# Peak stress in an off-centre pull test

## 1. Setting, conventions, premises

**Joint.** A circular gold thermocompression pad of diameter $D$ = 2 mm joins two studs. The line of pull misses the pad centre by $e$ = 0.1 mm. The model reading at the onset of failure is $F$ = 150 N.

**Wanted.** The local normal stress at which the joint starts to fail.

**Conventions.**

- The origin is the pad centre, and the pad lies in the $xy$ plane.
- The $x$ axis points from the centre towards the line of pull, so the force acts at $(e,0)$ with $e\ge 0$.
- The force is parallel to the pad normal $z$. Tension is positive.
- $R=D/2$ is the pad radius and $A=\pi D^2/4$ its area.
- $\sigma(x,y)$ is the normal stress in the joint. The mean stress is $\sigma_m=F/A$.

**Premises.**

1. The studs are rigid, and their rotations are small.
2. The joint is bonded over the full circle and free of stress before the pull.
3. The joint responds locally and linearly: $\sigma=k\,\delta$, where $\delta$ is the local opening. The stiffness per area $k$ is the same everywhere, and the same in tension and compression.
4. The load train passes a pure force through pivots and adds no couple. Stud weight and inertia are left out.
5. Failure starts where the normal stress first reaches the local strength $\sigma_c$, which is the same everywhere in the joint. The response is linear up to that moment.

## 2. Wrong attempt

**This attempt is wrong, and so is its answer.** The lines are numbered so that the fault can be located.

> **W1.** The pad area is $A=\pi D^2/4$ = 3.14 mm².
>
> **W2.** Force balance on the upper stud requires $\int\sigma\,dA=F$.
>
> **W3.** The mean stress is therefore $\sigma_m=F/A$ = 47.7 MPa.
>
> **W4.** The whole pad shares the load, so the stress at every point is $\sigma=F/A$.
>
> **W5.** The joint failed at this load, so its local failure stress is $\sigma_c=F/A$ = 47.7 MPa.

## 3. The symptom

**The offset has vanished.** The attempt was given $e$ and never used it. Its answer would be the same for a centred pull.

**The moments do not balance.** Take moments in the $xz$ plane about the pad centre.

- The pull supplies $Fe$ = 15 N mm.
- The uniform stress of W4 supplies
$$
\int x\,\frac{F}{A}\,dA=\frac{F}{A}\int x\,dA=0 ,
$$
because each strip at $x$ is cancelled by its mirror image at $-x$.

A stud under these loads would have an unbalanced moment. By premise 4 nothing else can supply the difference. The stress field of W4 is therefore not an equilibrium field for $e>0$.

**A second reading exposes the same fault.** Let an identical model joint, pulled through its centre, start to fail at 210 N. Force divided by area then gives 66.8 MPa for the centred joint and 47.7 MPa for the offset one. Two identical joints have been assigned two local strengths, against premise 5.

## 4. The faulty line

**W4 is the faulty line.** W1 to W3 are correct; W5 inherits the fault.

Force balance is a single condition on a whole function $\sigma(x,y)$. It fixes the mean and leaves the distribution open. For any constant $g$, the field
$$
\sigma=\frac{F}{A}+g\,x
$$
carries the same total force, since $\int x\,dA=0$. W4 picks $g=0$ without a reason. The moment balance has to choose $g$, and for $e>0$ it chooses a value above zero.

The slip can be put in one line: **a mean over the pad was reported as the stress at the point of failure.**

## 5. Mended derivation

**Step 1: shape of the opening.** A rigid stud can translate and rotate. To first order in the rotation angles, the opening is
$$
\delta(x,y)=\delta_0+\alpha x+\beta y .
$$
With premise 3,
$$
\sigma(x,y)=k\delta_0+k\alpha x+k\beta y .
$$
Three unknowns remain. Equilibrium supplies three conditions.

**Step 2: the three balances.**
$$
\int\sigma\,dA=F,\qquad \int x\,\sigma\,dA=Fe,\qquad \int y\,\sigma\,dA=0 .
$$

**Step 3: integrals over the circle.** By mirror symmetry,
$$
\int x\,dA=\int y\,dA=\int xy\,dA=0 .
$$
The second moment of area follows in polar coordinates, $x=r\cos\varphi$:
$$
I=\int x^2\,dA=\int_0^{2\pi}\!\cos^2\varphi\,d\varphi\int_0^{R}r^3\,dr
=\pi\cdot\frac{R^4}{4}=\frac{\pi D^4}{64}.
$$
The integral of $y^2$ has the same value.

**Step 4: solve.** Each balance contains one unknown:
$$
k\delta_0=\frac{F}{A},\qquad k\alpha=\frac{Fe}{I},\qquad k\beta=0 .
$$
Hence
$$
\sigma(x)=\frac{F}{A}+\frac{Fe\,x}{I}
=\frac{4F}{\pi D^2}\left(1+\frac{16\,e\,x}{D^2}\right).
$$
The stiffness $k$ has cancelled. In this model the gold and its thickness enter through $k$, so they affect the opening and the tilt but not the stress distribution.

**Step 5: find the peak.** For $e>0$ the stress rises linearly with $x$. Its largest value lies at the edge point nearest the line of pull, $x=+D/2$:
$$
\boxed{\;\sigma_{\max}=\frac{4F}{\pi D^2}\left(1+\frac{8e}{D}\right)\;}
$$

**Step 6: find the minimum.** At the opposite edge point, $x=-D/2$,
$$
\sigma_{\min}=\frac{4F}{\pi D^2}\left(1-\frac{8e}{D}\right).
$$
Since $|1-8e/D|\le 1+8e/D$, the boxed stress is also the largest in magnitude.

**Step 7: apply the failure criterion.** By premise 5, failure starts at $x=+D/2$, and the reading $F$ gives
$$
\sigma_c=\frac{4F}{\pi D^2}\left(1+\frac{8e}{D}\right).
$$

**Where $F/A$ belongs.** The derived field equals $F/A$ on the diameter $x=0$. Every point with $x>0$ carries more, and every point with $x<0$ carries less. The wrong attempt reported the stress on the centre line, while failure started at the edge.

The plot below shows the derived stress across the pad for three offsets, with $F$ = 150 N and $D$ = 2 mm held fixed. All three lines cross the mean stress $F/A$ at $x=0$, and a larger offset makes the line steeper and raises the peak at the right edge. For the largest offset shown, the stress near the left edge is negative, so that part of the joint is compressed.

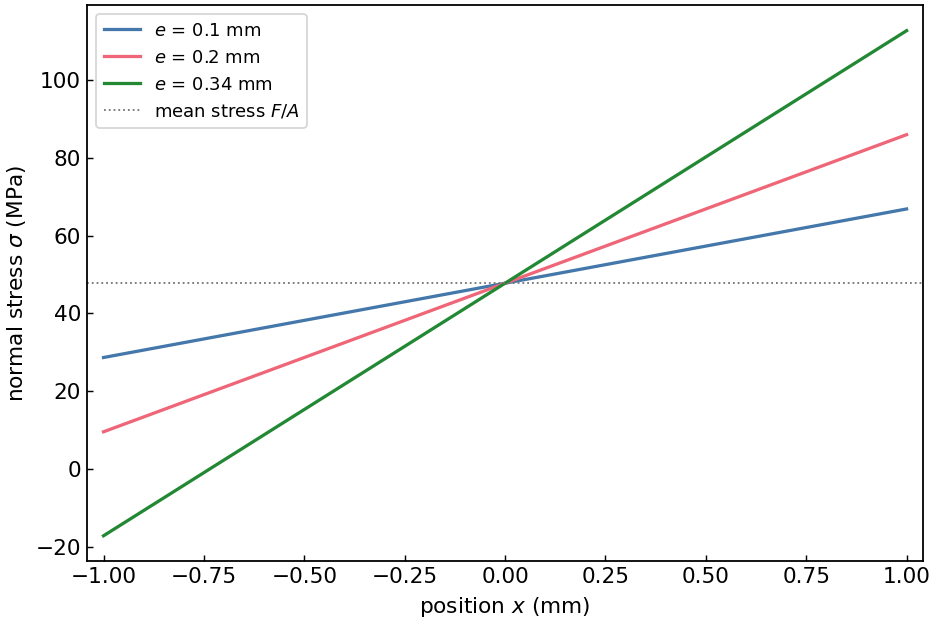

## 6. When part of the joint is compressed

The minimum stress is negative when
$$
1-\frac{8e}{D}<0\quad\Longleftrightarrow\quad e>\frac{D}{8}.
$$
For this pad the threshold is $D/8$ = 0.250 mm. The offset of 0.1 mm lies below it, so the whole pad is in tension.

The line of zero stress gives the same condition. Setting $\sigma(x_0)=0$ for $e>0$ yields
$$
x_0=-\frac{D^2}{16e}.
$$
Here $x_0$ = −2.50 mm, beyond the pad edge at −1 mm. As $e$ grows, the line moves towards the centre. It touches the edge at $e=D/8$ and then enters the pad.

The peak formula keeps its form beyond the threshold, because premise 3 gives the joint the same stiffness in compression.

## 7. Size of the error in this setting

**Numbers for the pad.**

| Quantity | Value |
|---|---|
| Mean stress $F/A$ | 47.7 MPa |
| Peak factor $1+8e/D$ | 1.40 |
| Peak stress, equal to $\sigma_c$ | 66.8 MPa |
| Stress at the opposite edge | 28.6 MPa |
| Peak minus mean | 19.1 MPa |

**Relative error.** Measured against the correct local strength, the reported value is too low by the fraction
$$
\frac{\sigma_c-F/A}{\sigma_c}=\frac{8e/D}{1+8e/D}=\frac{8e}{D+8e},
$$
which is 28.6 % here. Measured against the reported value, the needed correction is $8e/D$ = 40 %. The two percentages describe the same gap with different denominators.

**Why a small offset matters.** The offset is 5 % of the diameter. The factor 8 multiplies that ratio before it enters the stress.

**The symptom is gone.** The centred reading of 210 N gives a local strength of 66.8 MPa with $e=0$. The offset reading of 150 N gives 66.8 MPa with the peak formula. The two identical joints now have one strength.

**Same force, other offsets.** The table keeps $F$ = 150 N and $D$ = 2 mm. It shows the stresses in the linear model at that force, without asking whether the joint would survive them.

| $e$ (mm) | $F/A$ (MPa) | $\sigma_{\max}$ (MPa) | $\sigma_{\min}$ (MPa) |
|---|---|---|---|
| 0 | 47.7 | 47.7 | 47.7 |
| 0.05 | 47.7 | 57.3 | 38.2 |
| 0.10 | 47.7 | 66.8 | 28.6 |
| 0.20 | 47.7 | 85.9 | 9.5 |
| 0.30 | 47.7 | 105.0 | -9.5 |

The second column does not respond to the offset. The last row lies beyond $D/8$, and its minimum is compressive.

## 8. Consequences for the report

**State the offset with the force.** A reading $F$ without $e$ fixes the mean stress but not $\sigma_c$. If the offset is known to lie between 0 and $e_u$, the result is a bracket:
$$
\frac{4F}{\pi D^2}\le\sigma_c\le\frac{4F}{\pi D^2}\left(1+\frac{8e_u}{D}\right).
$$
Within the model, $F/A$ is thus a lower bound on the local strength.

**Carry the offset uncertainty.** Let the offset be known to ±0.02 mm. With $F$ and $D$ held fixed, $\sigma_c$ lies between 63.0 MPa and 70.7 MPa. The relative half-width is
$$
\frac{8\,\Delta e}{D+8e},
$$
which equals 5.71 %.

**Do not average signed offsets.** Two pulls at $+e$ and $-e$ along a fixed axis have a mean offset of zero. Each still has the peak factor $1+8|e|/D$, since reversing the offset moves the peak to the other edge without lowering it. Correct each reading first, then average the strengths.

**Check the load train.** Suppose a guide applies a couple $C$ to the stud, opposing the moment $Fe$. The moment balance becomes
$$
k\alpha I=Fe-C .
$$
For $0\le C\le Fe$, the peak formula then holds with $e$ replaced by $e-C/F$. A guide that keeps the studs exactly parallel forces $\alpha=0$, hence $C=Fe$, and the stress is uniform. In that case $F/A$ is the local stress. The pivots of premise 4 rule this case out here.

## 9. Problems with solutions

**Problem 1: smaller pad.** A pad of diameter 1 mm is pulled with the same offset of 0.1 mm. By what fraction does $F/A$ understate the local strength?

*Solution.* The peak factor is $1+8e/D$ = 1.80. The understatement is $8e/(D+8e)$ = 44.4 %. At fixed offset, a smaller diameter raises the peak factor. The pad is still in tension throughout, since $D/8$ = 0.125 mm exceeds the offset.

**Problem 2: offset with two components.** On the 2 mm pad, the line of pull is displaced by $e_x$ = 0.12 mm and $e_y$ = 0.09 mm along two perpendicular stage axes. Find the peak factor.

*Solution.* Both moment balances now have a source, so
$$
\sigma=\frac{F}{A}+\frac{F}{I}\,(e_x x+e_y y).
$$
On the rim, $e_x x+e_y y$ is largest where $(x,y)$ is parallel to $(e_x,e_y)$, and its value there is $R\sqrt{e_x^2+e_y^2}$. The offset to insert is the length
$$
e=\sqrt{e_x^2+e_y^2},
$$
here 0.150 mm. The peak factor is 1.60. Using $e_x$ alone would give 1.48, which is too low.

**Problem 3: compressed fraction.** The offset on the 2 mm pad is 0.4 mm. What fraction of the bonded area is in compression?

*Solution.* The zero line lies at $x_0=-cR$ with
$$
c=\frac{D^2/(16e)}{D/2}=\frac{D}{8e},
$$
here 0.625. The compressed region is the circular segment $x<-cR$. Its share of the circle is
$$
f=\frac{\arccos c-c\sqrt{1-c^2}}{\pi},
$$
which gives 13.0 %.

**Problem 4: alignment tolerance.** How small must the offset on the 2 mm pad be if $F/A$ may understate $\sigma_c$ by at most $p$ = 5 %?

*Solution.* Require
$$
\frac{8e}{D+8e}\le p .
$$
Multiplying by the positive denominator and collecting $e$ gives
$$
e\le\frac{pD}{8(1-p)} .
$$
The limit is 13.2 µm.